# Site-averaged form factor of a freely jointed chain

## Question

A chain molecule consists of $N\ge 2$ identical interaction sites joined in sequence by $N-1$ bonds of fixed length $l$.

1. Derive the intramolecular correlation function $w_{ij}(k)$ of a pair of sites.
2. Derive a closed form of the site-averaged form factor $\omega(k)$.
3. Find its behaviour at small $k$, in the long-chain limit and in the intermediate range $1/R_g\ll k\ll 1/l$, where $R_g$ is the radius of gyration.
4. Evaluate $\omega(k)$ for a tangent hard-sphere chain of 8 beads at one wavenumber.

## Premises and conventions

**P1.** Site $i$ is at $\mathbf r_i$, with $i=1,\dots,N$. The bond vectors are $\mathbf b_a=\mathbf r_{a+1}-\mathbf r_a$, and each has length $|\mathbf b_a|=l$.

**P2.** The chain is freely jointed: the bond directions are statistically independent, and each is uniformly distributed over the unit sphere. No excluded-volume condition between non-bonded sites enters the intramolecular average.

**P3.** The pair function and its site average are defined by

$$w_{ij}(k)=\left\langle e^{\mathrm i\mathbf k\cdot(\mathbf r_j-\mathbf r_i)}\right\rangle,\qquad \omega(k)=\frac1N\sum_{i=1}^{N}\sum_{j=1}^{N}w_{ij}(k).$$

The double sum includes the self terms $i=j$, for which $w_{ii}=1$. The wavenumber is $k=|\mathbf k|$, and $y=kl$ is its dimensionless form.

The double sum is the average of a squared modulus,

$$\omega(k)=\frac1N\left\langle\left|\sum_{j=1}^{N}e^{\mathrm i\mathbf k\cdot\mathbf r_j}\right|^2\right\rangle .$$

The modulus of the inner sum lies between 0 and $N$, so

$$0\le\omega(k)\le N. \tag{1}$$

## Solution to part 1: the pair function

**One bond.** Take the polar axis along $\mathbf k$ and let $u$ be the cosine of the angle between $\mathbf k$ and the bond. By P2, $u$ is uniformly distributed on $[-1,1]$ with density $1/2$. Hence

$$f\equiv\left\langle e^{\mathrm i\mathbf k\cdot\mathbf b_a}\right\rangle=\frac12\int_{-1}^{1}e^{\mathrm iyu}\,du=\frac{e^{\mathrm iy}-e^{-\mathrm iy}}{2\mathrm iy}=\frac{\sin y}{y}. \tag{2}$$

At $y=0$ the integral gives $f=1$.

**Several bonds.** For $j>i$ the separation is a sum of $j-i$ bond vectors,

$$\mathbf r_j-\mathbf r_i=\sum_{a=i}^{j-1}\mathbf b_a .$$

The exponential of this sum is a product of exponentials. Because the bonds are independent, the average of the product is the product of the averages:

$$w_{ij}=\prod_{a=i}^{j-1}\left\langle e^{\mathrm i\mathbf k\cdot\mathbf b_a}\right\rangle=f^{\,j-i}.$$

Exchanging $i$ and $j$ replaces $\mathbf k$ by $-\mathbf k$, which leaves $f$ unchanged because $\sin y/y$ is even. For every pair, therefore,

$$w_{ij}(k)=f^{|i-j|}. \tag{3}$$

**Size of $f$.** The imaginary part of the integrand in (2) is odd in $u$ and integrates to zero, so $f$ is the average of $\cos(yu)$ over $[-1,1]$. For $y>0$, $|\cos(yu)|<1$ except at isolated values of $u$. Thus

$$|f|<1\quad\text{for } k>0, \tag{4}$$

and division by $1-f$ is allowed at every $k>0$.

## Solution to part 2: the closed form

**Counting pairs.** Equation (3) depends on the pair through $n=|i-j|$ alone. There are $N$ ordered pairs with $n=0$. For $1\le n\le N-1$, the smaller index can take $N-n$ values, and the two orders of the pair give $2(N-n)$ ordered pairs. Hence

$$\omega(k)=1+\frac2N S,\qquad S=\sum_{n=1}^{N-1}(N-n)f^n. \tag{5}$$

**Summing the series.** Multiply $S$ by $1-f$ and shift the index in the second sum by $m=n+1$:

$$(1-f)S=\sum_{m=1}^{N-1}(N-m)f^m-\sum_{m=2}^{N}(N-m+1)f^m .$$

The term $m=1$ occurs in the first sum alone and contributes $(N-1)f$. For $2\le m\le N-1$ the coefficients differ by $-1$. The term $m=N$ occurs in the second sum alone and contributes $-f^N$. Together,

$$(1-f)S=(N-1)f-\sum_{m=2}^{N}f^m=Nf-\sum_{m=1}^{N}f^m .$$

The remaining sum is geometric and equals $f(1-f^N)/(1-f)$. Dividing by $1-f$ gives

$$S=\frac{Nf(1-f)-f+f^{N+1}}{(1-f)^2}. \tag{6}$$

**Collecting terms.** Insert (6) in (5) and write the leading 1 over the common denominator:

$$\omega(k)=\frac{(1-2f+f^2)+(2f-2f^2)-\dfrac{2f}{N}+\dfrac{2f^{N+1}}{N}}{(1-f)^2}.$$

The terms $-2f$ and $2f$ cancel, and $f^2-2f^2=-f^2$. The result is

$$\boxed{\;\omega(k)=\frac{1-f^2-\dfrac{2f}{N}+\dfrac{2f^{N+1}}{N}}{(1-f)^2},\qquad f=\frac{\sin kl}{kl}\;} \tag{7}$$

for $k>0$ under premises P1 to P3.

**Check with two sites.** For $N=2$ the numerator is $1-f-f^2+f^3=(1-f)^2(1+f)$. Equation (7) then gives $\omega=1+f$, in agreement with the direct sum $\tfrac12(1+1+f+f)$.

**A second form.** Since $1-f^2=(1-f)(1+f)$, equation (7) can be split into

$$\omega(k)=\frac{1+f}{1-f}-\frac{2f\,(1-f^N)}{N(1-f)^2}. \tag{8}$$

This form is used for the long-chain limits below.

## Solution to part 3: limiting behaviour

### Zero wavenumber and the radius of gyration

At $k=0$ every $w_{ij}$ equals 1, and the $N^2$ terms of the double sum give

$$\omega(0)=N. \tag{9}$$

The closed form (7) has this same limit as $k\to0$, because it equals the polynomial (5) in $f$ at every $k>0$, and that polynomial is continuous at $f=1$.

For the next order, keep $N$ fixed and expand $f=1-y^2/6+O(y^4)$. Then $f^n=1-ny^2/6+O(y^4)$, and the required sum is

$$\sum_{i,j}|i-j|=2\sum_{n=1}^{N-1}n(N-n)=N^2(N-1)-\frac{N(N-1)(2N-1)}{3}=\frac{N(N^2-1)}{3}. \tag{10}$$

It follows that

$$\omega(k)=N-\frac{(N^2-1)}{18}\,k^2l^2+O(k^4). \tag{11}$$

The radius of gyration is defined by $R_g^2=\frac{1}{2N^2}\sum_{i,j}\langle|\mathbf r_i-\mathbf r_j|^2\rangle$. Different bonds are independent and have zero mean, so the cross terms $\langle\mathbf b_a\cdot\mathbf b_b\rangle$ vanish for $a\ne b$, and $\langle|\mathbf r_i-\mathbf r_j|^2\rangle=|i-j|\,l^2$. With (10),

$$R_g^2=\frac{(N^2-1)\,l^2}{6N}. \tag{12}$$

Equation (11) therefore reads $\omega(k)=N\left[1-k^2R_g^2/3+O(k^4)\right]$.

### Long chains: the Debye function

Let $N\to\infty$ while

$$x=\frac{Nk^2l^2}{6}$$

is held fixed. Then $y^2=6x/N\to0$, so this limit implies $kl\ll1$. By (12), $k^2R_g^2=x(1-1/N^2)$, which tends to $x$.

The expansion of $f$ gives

$$1-f=\frac{y^2}{6}+O(y^4)=\frac xN+O(N^{-2}),$$

and hence $N(1-f)\to x$. Likewise $N\ln f=-N(1-f)+O(N^{-1})\to-x$, so that $f^N\to e^{-x}$.

Divide (8) by $N$ and insert these limits, together with $f\to1$:

$$\frac{\omega}{N}=\frac{1+f}{N(1-f)}-\frac{2f(1-f^N)}{[N(1-f)]^2}\;\longrightarrow\;\frac2x-\frac{2(1-e^{-x})}{x^2}.$$

Over a common denominator this is the Debye function $g_D$:

$$\frac{\omega(k)}{N}\to g_D(x)=\frac{2\left(e^{-x}-1+x\right)}{x^2}. \tag{13}$$

The derivation uses $N\to\infty$ at fixed $x$.

### The intermediate range

The range $1/R_g\ll k\ll1/l$ means $kl\to0$ together with $kR_g\to\infty$. By (12), the second condition is equivalent to $Nk^2l^2\to\infty$, which requires $N\to\infty$.

For small positive $y$, $0<f<1$. Let $\rho$ be the ratio of the subtracted term in (8) to the first term:

$$\rho=\frac{2f(1-f^N)}{N(1-f)(1+f)} .$$

Because $2f\le1+f$ and $0\le1-f^N\le1$,

$$0\le\rho\le\frac{1}{N(1-f)} .$$

The denominator $N(1-f)$ behaves as $Nk^2l^2/6$ and diverges, so $\rho\to0$. The first term of (8) remains. Its numerator tends to 2 and its denominator behaves as $k^2l^2/6$. Therefore

$$\omega(k)\simeq\frac{12}{(kl)^2}\qquad(1/R_g\ll k\ll1/l), \tag{14}$$

where $\simeq$ means that the ratio of the two sides tends to 1. The chain length has dropped out. The Debye function gives the same law: for $x\to\infty$, $Ng_D(x)\simeq2N/x=12/(kl)^2$.

The passage from (7) to the power law (14) is illustrated by plotting the closed form against $kl$ for $N=8$, 100 and 10000, together with $12/(kl)^2$. The longest chain leaves its plateau near $\omega=N$ and then follows the power law over part of the range, whereas the chain with $N=8$ has no such stretch.

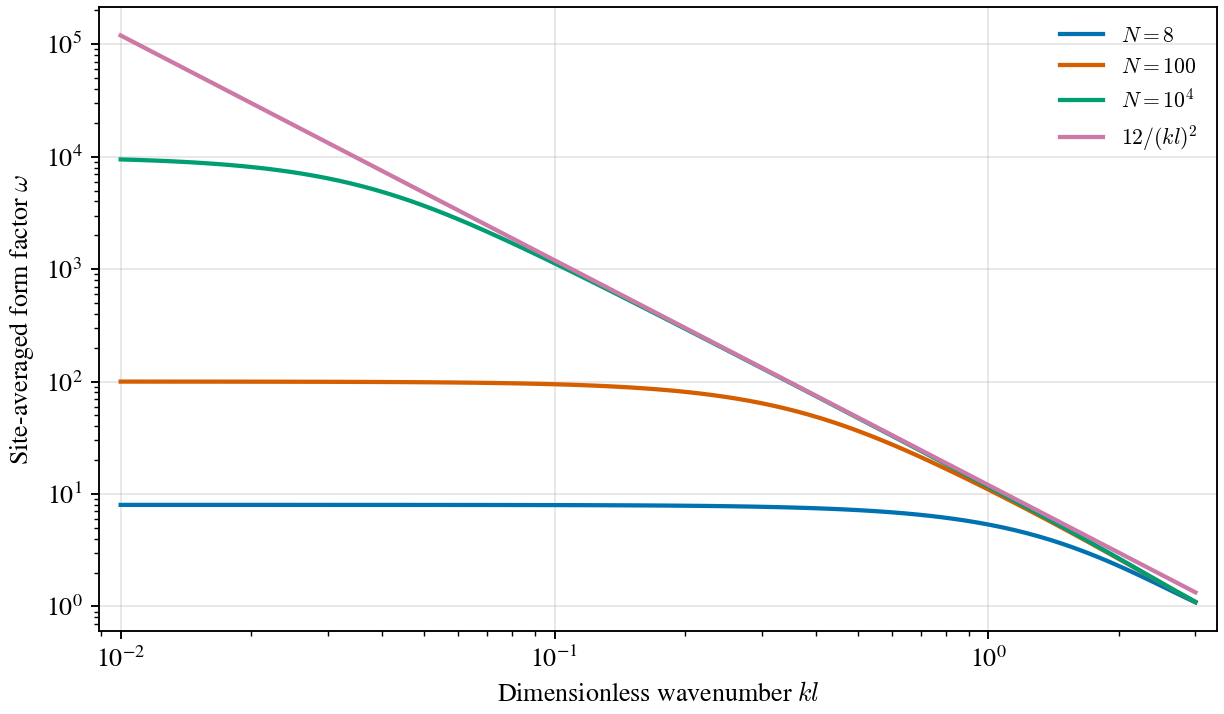

### Large wavenumber

For $kl\to\infty$ at fixed $N$, $f\to0$, and (7) gives $\omega\to1$. The self terms alone survive.

## Solution to part 4: tangent hard-sphere chain with 8 beads

**Model.** Tangent spheres touch at each bond, so the bond length equals the bead diameter, $l=\sigma$. The diameter is an assumed model parameter, $\sigma=$ 0.4 nm. The wavenumber is $k=$ 3 nm⁻¹. The intramolecular average is the freely jointed one of P2.

**Evaluation of (7).** The steps are as follows.

| Quantity | Value |
|---|---|
| $k\sigma$ | 1.20 |
| $f=\sin(k\sigma)/(k\sigma)$ | 0.77670 |
| $f^2$ | 0.60326 |
| $2f/N$ | 0.19417 |
| $2f^{9}/N$ | 0.025717 |
| numerator of (7) | 0.22828 |
| $(1-f)^2$ | 0.049863 |

The quotient of the last two rows is

$$\omega(k)=4.578.$$

**Check by direct summation.** For $N=8$, equation (5) is

$$\omega=1+\tfrac14\left(7f+6f^2+5f^3+4f^4+3f^5+2f^6+f^7\right),$$

which gives 4.578, the same value.

**Comparison with the limiting forms.** The Debye variable is $x=N(k\sigma)^2/6=$ 1.92, and $Ng_D(x)=$ 4.629. This is larger than the result of (7) by 1.1 percent at this wavenumber.

The power law (14) would give 8.33, which exceeds the upper bound $N=8$ of (1). Its premises are not met: by (12), $R_g=$ 0.458 nm and $\sigma/R_g=$ 0.873. The condition $k\gg1/R_g$ would require $k\sigma$ to be much greater than this last number, which contradicts $k\sigma\ll1$. A chain of 8 beads therefore has no intermediate range.

**Answer:** for the model chain at the stated wavenumber, $\omega=$ 4.58, compared with $\omega(0)=8$.